Internal heavy-atom scaling of spin-forbidden rates

1. Statement

When the spin–orbit coupling of one atom X drives the singlet–triplet transitions of a molecule, their rates are proportional to the square of the spin–orbit constant ζ_X of that atom. The constant grows as the fourth power of the nuclear charge for a hydrogenic orbital of given quantum numbers, and as the second power for a penetrating valence orbital of given binding energy. The premises listed here set the range of validity.

Conventions

α is the fine-structure constant, a₀ the Bohr radius, Ry the Rydberg energy, E_h = 2Ry the hartree and Z the nuclear charge number. The orbital angular momentum L and the spin s of an electron are measured in units of ħ. An electron with the central potential energy V(r) has the spin–orbit operator

H_SO = ξ(r) L·s,  ξ(r) = (α²a₀²/2)(1/r) dV/dr.  (1)

A shell with principal quantum number n and orbital quantum number l ≥ 1 has the radial function u(r)/r, normalised by ∫u² dr = 1. Its spin–orbit constant is the energy ζ_nl = ∫ξu² dr. The abbreviation Λ = l(l + ½)(l + 1) is used throughout; for a p shell Λ = 3.

Premises on the atom

A1. The function u is a bound solution of the nonrelativistic radial equation in V(r), and (1) is a first-order perturbation.

A2 (hydrogenic orbital). The electron sees the unscreened charge Z at all distances.

A3 (penetrating orbital, in place of A2). Far from the nucleus the electron sees a charge z, with z = 1 for a neutral atom. The levels of given l are E = −z²Ry/ν², where ν = n − μ is the effective quantum number and the quantum defect μ does not depend on energy. In an inner region the electron sees the full charge Z, and there E and the constant screening energy are dropped against the Coulomb term. The integral for ζ is evaluated with the inner potential and the inner solution, both continued to infinity. From the outer part of the inner region onwards, u has the semiclassical (WKB) form, and it is normalised and quantised by the WKB rules.

Premises on the molecule

M1. Two electrons outside closed shells occupy three real orthonormal orbitals h, a and b. The states retained are the ground singlet G with configuration h², an excited singlet S with configuration ha, and the three sublevels of a triplet T with configuration hb. Without spin–orbit coupling their energies are 0, E_S and E_T, with E_T > 0 and Δ = E_S − E_T > 0.

M2. The orbitals are built from atomic valence s and p functions. The coefficients of the functions p_x, p_y, p_z of atom A in the orbitals h, a and b form three real vectors c_h(A), c_a(A) and c_b(A). The spin–orbit operator is the sum of (1) over electrons and atoms. In the term belonging to atom A, the matrix elements between functions centred on A are kept and the others are dropped. The constant of the valence p shell of A is ζ_A.

M3. One atom X carries the coupling: on every other atom the cross products c_a × c_b and c_h × c_b vanish.

M4. The spin–orbit matrix elements are small compared with Δ and E_T and do not depend on the nuclear coordinates (Condon approximation). Radiationless transitions follow the golden rule, from thermally populated vibrational levels into a quasi-continuum. Emission is of electric-dipole type and is evaluated at clamped nuclei. The three triplet sublevels are equally populated.

Results

Under A1 and A2,

ζ_nl = α²Ry Z⁴/(n³Λ).  (2)

Under A1 and A3,

ζ_nl = α²Ry Z²z²/(ν³Λ).  (3)

Define the two orbital factors

g = |c_a(X) × c_b(X)| = |c_a(X)| |c_b(X)| sin θ,  g₀ = |c_h(X) × c_b(X)|,

where θ is the angle between the axes of the p components of a and b on X. Under M1 to M4 the rate constants of intersystem crossing S → T and of radiationless decay T → G are

k_ISC = (π/(2ħ)) ρ_ST (g ζ_X)²,  (4)

k_TG = (π/(3ħ)) ρ_TG (g₀ ζ_X)².  (5)

Here ρ_ST and ρ_TG are the Franck–Condon-weighted densities of final states, per unit energy, defined in Section 5. The phosphorescence rate constant k_P is also proportional to ζ_X². If c_h(X) = 0 it is

k_P = (k_F/12)(E_T/E_S)³ (g ζ_X/Δ)²,  (6)

where k_F is the radiative rate constant of the fluorescence S → G.

Let two molecules differ by having the atom X or the atom Y at the same site, and let them have equal orbital factors, energies, dipole matrix elements and Franck–Condon-weighted densities. Then each of the three rate constants, if it is not zero, obeys

k(X)/k(Y) = (ζ_X/ζ_Y)².  (7)

With the valence p shells of neutral atoms described by (3), this becomes

k(X)/k(Y) = (Z_X/Z_Y)⁴ (ν_Y/ν_X)⁶.  (8)

At equal ν the rates therefore scale as Z⁴. For hydrogenic orbitals of equal n, (2) and (7) give Z⁸.

2. Proof of the hydrogenic formula

In Sections 2 and 3 lengths are in units of a₀ and energies in units of E_h, and a prime denotes d/dr. The radial equation is

−½u″ + Uu = Eu,  U(r) = l(l + 1)/(2r²) + V(r).  (9)

For V = −Z/r, equation (1) gives ξ = α²Z/(2r³), so that

ζ_nl = (α²Z/2)⟨r⁻³⟩.  (10)

The mean value ⟨r⁻³⟩ follows from two relations.

The first relation gives ⟨r⁻²⟩. The Coulomb eigenvalues are E = −Z²/(2n²), with n = n_r + l + 1 and n_r the number of radial nodes. This condition, which terminates the power series of the solution, does not require l to be an integer. We may thus treat l as a continuous parameter at fixed n_r and apply the Hellmann–Feynman theorem, ∂E/∂l = ⟨∂U/∂l⟩. Since ∂E/∂l = Z²/n³ and ∂U/∂l = (l + ½)/r²,

⟨r⁻²⟩ = Z²/[n³(l + ½)].  (11)

The second relation links ⟨r⁻³⟩ to ⟨r⁻²⟩. Multiplying (9) by 2u′ gives

−½(u′²)′ + (U − E)(u²)′ = 0.

Integrate from 0 to ∞, the second term by parts. The boundary terms vanish at infinity because the state is bound. They vanish at the origin because u ∝ r^(l+1) there, so that u′² and Uu² both behave as r^(2l), and l ≥ 1. What remains is ⟨U′⟩ = 0. With U′ = −l(l + 1)/r³ + Z/r² this reads

l(l + 1)⟨r⁻³⟩ = Z⟨r⁻²⟩.

Inserting (11) gives

⟨r⁻³⟩ = Z³/(n³Λ).  (12)

By (10), ζ_nl = α²Z⁴/(2n³Λ) in hartrees. Since E_h/2 = Ry, this is (2). One power of Z comes from the strength of the field and three come from the contraction of the orbital.

3. Proof of the formula for a penetrating orbital

Under A3 the shape of u near the nucleus is fixed by Z, and its amplitude is fixed by the normalisation over the whole orbit. We find the two in turn.

Shape. In the inner region (9) reduces to

u″ + [2Z/r − l(l + 1)/r²]u = 0.

Put x = √(8Zr) and u = √r f(x). The equation becomes x² d²f/dx² + x df/dx + [x² − (2l + 1)²]f = 0, which is Bessel's equation of order 2l + 1. The solution regular at the origin is

u = N √r J_(2l+1)(x),  (13)

with a constant N still to be found.

Amplitude. The WKB radial wave number is

κ(r) = [2(E − V) − (l + ½)²/r²]^(1/2).

In the outer part of the inner region, where x is large compared with 2l + 1, it reduces to κ = √(2Z/r). There the Bessel function takes its asymptotic form √(2/(πx)) cos φ, with φ equal to x minus a constant, so that dφ/dr = κ. Because 2r/x = √(r/(2Z)) = 1/κ, equation (13) turns into

u = N (πκ)^(−1/2) cos φ.

This has the WKB form, so the same expression with the same N continues to the outer turning point. In the WKB normalisation cos²φ is replaced by its mean ½ and the integral runs between the turning points:

1 = (N²/(2π)) ∫dr/κ.  (14)

The quantisation rule is ∫κ dr = π(n_r + ½). Differentiate it with respect to E at fixed l. The moving limits contribute nothing, because κ vanishes at them, and ∂κ/∂E = 1/κ. Hence

∫dr/κ = π dn/dE.

With (14) this gives N² = 2 dE/dn. By A3, E = −z²/(2ν²) and dν/dn = 1, so

N² = 2z²/ν³.  (15)

At given z and ν the constant N is thus independent of the nuclear charge.

Radial integral. With r = x²/(8Z) we have dr/r² = 16Z dx/x³, and (13) gives

⟨r⁻³⟩ = 16ZN² ∫₀^∞ [J_(2l+1)(x)]² x⁻³ dx.

The Weber–Schafheitlin integral, for an order β > 1, is

∫₀^∞ [J_β(x)]² x⁻³ dx = 1/[4β(β² − 1)].

For β = 2l + 1 the denominator is 4(2l)(2l + 1)(2l + 2) = 32Λ. Therefore

⟨r⁻³⟩ = ZN²/(2Λ) = Z z²/(ν³Λ).  (16)

The inner potential is −Z/r plus a constant, so (10) applies. It gives ζ_nl = α²Z²z²/(2ν³Λ) in hartrees, which is (3).

Comparison of (16) with (12) shows where two powers of Z are lost. They belong to the normalisation (15), in which the outer charge z stands in place of Z. Setting z = Z and ν = n turns (3) into (2). For a neutral atom z = 1, and at a given binding energy Ry/ν² the constant is proportional to Z².

4. The singlet–triplet matrix elements

One-electron elements. By M2 the spin–orbit operator of the molecule is the sum over electrons of λ·s, where

λ = Σ_A ξ_A L_A

and L_A is the orbital angular momentum about nucleus A. The operator L_A annihilates the s functions of A. On the real p functions, which are x, y and z times a common radial factor, it acts as L_z p_x = i p_y, L_z p_y = −i p_x, L_z p_z = 0, and cyclically. With Cartesian indices q, j, m and the Levi-Civita symbol ε, the elements on atom A are therefore

⟨p_j|ξL_q|p_m⟩ = −i ζ_A ε_qjm.

Multiply by the coefficients of two orbitals and sum over j and m. The sum with ε is a cross product, so

λ_ba = ⟨b|λ|a⟩ = −i Σ_A ζ_A c_b(A) × c_a(A),  (17)

and likewise for any other pair of orbitals. The diagonal elements vanish, since the cross product of a vector with itself is zero.

Two-electron states. By the Slater–Condon rules, the closed shells do not enter the elements of a one-electron operator between different configurations. Write ha for the product h(1)a(2), and let χ₀ = (↑↓ − ↓↑)/√2 be the singlet spin function. Define three further spin functions by

χ_q = (s₁ − s₂)_q χ₀,  q = x, y, z.

Because (s₁ + s₂)χ₀ = 0, we have χ_q = σ_q χ₀, where σ_q is the Pauli matrix of electron 1. Every Pauli matrix has zero mean value in χ₀, and the product of two different Pauli matrices is ±i times the third. It follows that the χ_q are orthogonal to χ₀ and orthonormal among themselves, so they span the triplet. The antisymmetric states of M1 are then

G = hh χ₀,  S = (ha + ah)χ₀/√2,  T_q = (hb − bh)χ_q/√2.

Split the operator into parts that are symmetric and antisymmetric in the spins:

λ₁·s₁ + λ₂·s₂ = ½(λ₁ + λ₂)·(s₁ + s₂) + ½(λ₁ − λ₂)·(s₁ − s₂).

The first part annihilates χ₀. The second turns χ₀ into the functions χ_q. The element between a singlet and T_q is consequently one half of the q component of the spatial element of λ₁ − λ₂.

For S, orthonormality gives

⟨hb|λ₁ − λ₂|ha⟩ = −λ_ba,  ⟨bh|λ₁ − λ₂|ah⟩ = +λ_ba.

The two remaining terms vanish, because each contains the overlap of two different orbitals. With the signs and normalisation factors of S and T_q, the spatial element is ½(−λ_ba − λ_ba) = −λ_ba. For G the same steps give (−λ_bh − λ_bh)/√2 = −√2 λ_bh.

Let M_q = ⟨T_q|H_SO|S⟩ and W_q = ⟨T_q|H_SO|G⟩ be the components of two vectors M and W. Halving the spatial elements and using (17), with the order of the factors in the cross product reversed, we obtain

M = −(i/2) Σ_A ζ_A c_a(A) × c_b(A),

W = −(i/√2) Σ_A ζ_A c_h(A) × c_b(A).  (18)

The atoms thus contribute additively to the amplitudes. An atom on which the two orbitals have parallel p components contributes nothing, whatever its nuclear charge. Under M3 the term of X is the one that survives, and the sums over the triplet sublevels are

|M|² = Σ_q |M_q|² = (g ζ_X)²/4,  |W|² = Σ_q |W_q|² = (g₀ ζ_X)²/2.  (19)

5. The rates

Radiationless transitions. In the Condon approximation the element between a vibrational level v of S and a vibrational level w of T_q is M_q times the vibrational overlap ⟨w|v⟩. Let P_v be the thermal population of v, and let E_Sv and E_Tw be the total energies of the two levels. The Franck–Condon-weighted density is

ρ_ST = Σ_v Σ_w P_v |⟨w|v⟩|² δ(E_Tw − E_Sv).

The density ρ_TG is defined in the same way, with T as the initial and G as the final state. The three sublevels share one potential surface and hence the same densities.

For S → T the sublevels are final states, and the golden rule sums over them:

k_ISC = (2π/ħ)|M|² ρ_ST.

For T → G they are initial states with population 1/3 each, and the rule averages over them:

k_TG = (2π/ħ)(|W|²/3) ρ_TG.

Inserting (19) gives (4) and (5).

Phosphorescence. The electric dipole operator d does not act on spin, so it has no element between the unperturbed T_q and G. The transition moment arises from the mixing of the states. Within the triplet the spin–orbit operator has no elements, since these involve the vanishing diagonal elements λ_hh and λ_bb. To first order the perturbed states are

Ψ_G = G − Σ_q (W_q/E_T) T_q,

Ψ_q = T_q − (M_q*/Δ) S + (W_q*/E_T) G,

where the asterisk denotes the complex conjugate. Let d_GS be the transition dipole of the fluorescence, and let d_GG and d_TT be the permanent dipoles of G and T. Collecting the first-order terms of D_q = ⟨Ψ_G|d|Ψ_q⟩ gives

D_q = −(M_q*/Δ) d_GS + (W_q*/E_T)(d_GG − d_TT).  (20)

By (18) and M3 both terms are proportional to ζ_X.

The Einstein coefficient of spontaneous emission is a constant C, common to all electric-dipole transitions, times the cube of the transition energy and the squared modulus of the transition dipole. Thus

k_F = C E_S³ |d_GS|²,  k_P = (C E_T³/3) Σ_q |D_q|².

The sum over q is unchanged by a unitary change of basis among the sublevels, so it does not depend on the choice of axes. It is proportional to ζ_X², and so is k_P. If c_h(X) = 0, then W = 0 and the sum equals |M|²|d_GS|²/Δ². Dividing k_P by k_F eliminates C and the dipole:

k_P/k_F = (1/3)(E_T/E_S)³ |M|²/Δ².

With (19) this is (6).

Scaling. Each of the three rate constants has now been written as k = Kζ_X². The factor K is made of the cross products of orbital coefficients, the energies, the dipole matrix elements and the Franck–Condon-weighted densities. Equality of the orbital factors is understood as equality of the two cross-product vectors, which fixes the interference of the two terms in (20) as well. If all these quantities are the same for X and Y, then K cancels in the ratio, which proves (7). For two neutral atoms with l = 1, equation (3) gives ζ_X/ζ_Y = (Z_X/Z_Y)²(ν_Y/ν_X)³, and squaring this proves (8).

Triplet yield. If fluorescence and intersystem crossing are the two decay channels of S, the fraction of excited singlets that reach the triplet is

Φ_T = k_ISC/(k_F + k_ISC).  (21)

The quotient Φ_T/(1 − Φ_T) equals k_ISC/k_F and so scales as ζ_X², while the yield itself tends to 1 as ζ_X grows.

6. Numerical illustration: a model of the tetraphenyl compounds of C, Si, Ge and Sn

Consider a three-state model of X(C₆H₅)₄, with X = C, Si, Ge or Sn at the centre. Apart from the nuclear charges, all its parameters are assumed and are given the same values for the four members. The results are those of the model.

The orbital h is taken to be a combination of ring π orbitals with c_h(X) = 0. The orbitals a and b are taken to be combinations of ring π orbitals with an admixture of p functions of X. On each ring carbon all three orbitals use the one p function normal to that ring, so their coefficient vectors there are parallel and the cross products vanish. The hydrogen atoms carry no p functions. Premise M3 therefore holds for every member of the model series, including X = C.

The assumed amplitudes on X are |c_a(X)| = 0.2 and |c_b(X)| = 0.2, along axes assumed to be perpendicular, sin θ = 1, so that g = 0.0400. The valence p shell of X is taken to obey A3, with z = 1 and an assumed ν = 1.5, which corresponds to a binding energy of 6.05 eV. Equation (3) then gives

ζ_X = Z² × 0.0716 meV.

The remaining assumed parameters are E_S = 4.5 eV, E_T = 3.5 eV, k_F = 1.0 × 10⁷ s⁻¹ and ρ_ST = 0.2 eV⁻¹. The gap is Δ = 1.0 eV. Equations (3), (19), (4), (6) and (21) give the following values.

X | Z | ζ_X (meV) | coupling ∣M∣ (meV) | k_ISC (s⁻¹) | k_P (s⁻¹) | Φ_T
C | 6 | 2.58 | 0.0515 | 5.07 × 10⁶ | 0.00416 | 0.3363
Si | 14 | 14.0 | 0.281 | 1.50 × 10⁸ | 0.123 | 0.9376
Ge | 32 | 73.3 | 1.47 | 4.10 × 10⁹ | 3.37 | 0.9976
Sn | 50 | 179 | 3.58 | 2.44 × 10¹⁰ | 20.1 | 0.9996

The mixing coefficient |M|/Δ is largest for Sn, where it is 0.00358. It is below one hundredth throughout the series, in keeping with M4.

Both rate constants follow (8) at equal ν. Relative to the carbon compound they are larger by the factors 29.6 for Si, 809 for Ge and 4820 for Sn. These factors are the fourth powers of the ratios of nuclear charges, and they do not depend on the common values assumed for g, ν, the energies, k_F or ρ_ST. The step from Si to Ge multiplies the rates by 27.3, and the step from Ge to Sn by 5.96.

The nuclear charge Z is varied continuously in the figure, with ν = 1.5, g = 0.0400 and the other parameters held at their assumed values. On logarithmic axes k_ISC and k_P are parallel straight lines of slope 4, on which the four members of the series are marked. Intersystem crossing overtakes fluorescence at Z = 7.1, between carbon and silicon, where (21) gives Φ_T = ½.

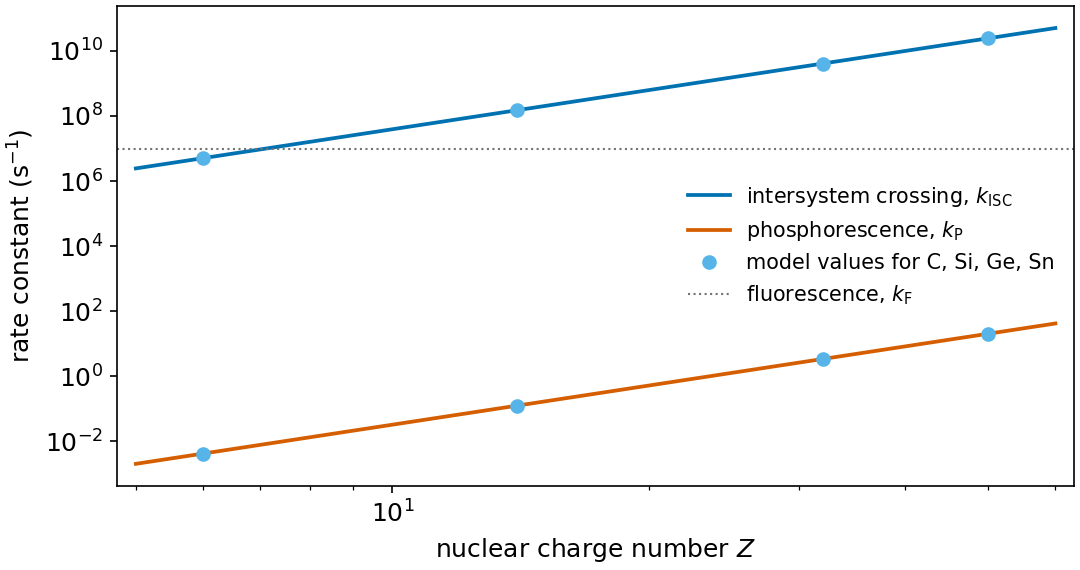

Since c_h(X) = 0, equation (5) gives k_TG = 0, and the lifetime of the triplet against decay to G is 1/k_P. In the model it falls from 240 s for the carbon compound to 49.8 ms for the tin compound. Over the same series the triplet yield, which is bounded by 1, rises by a factor of 2.97, while the rate of intersystem crossing rises by a factor of 4820.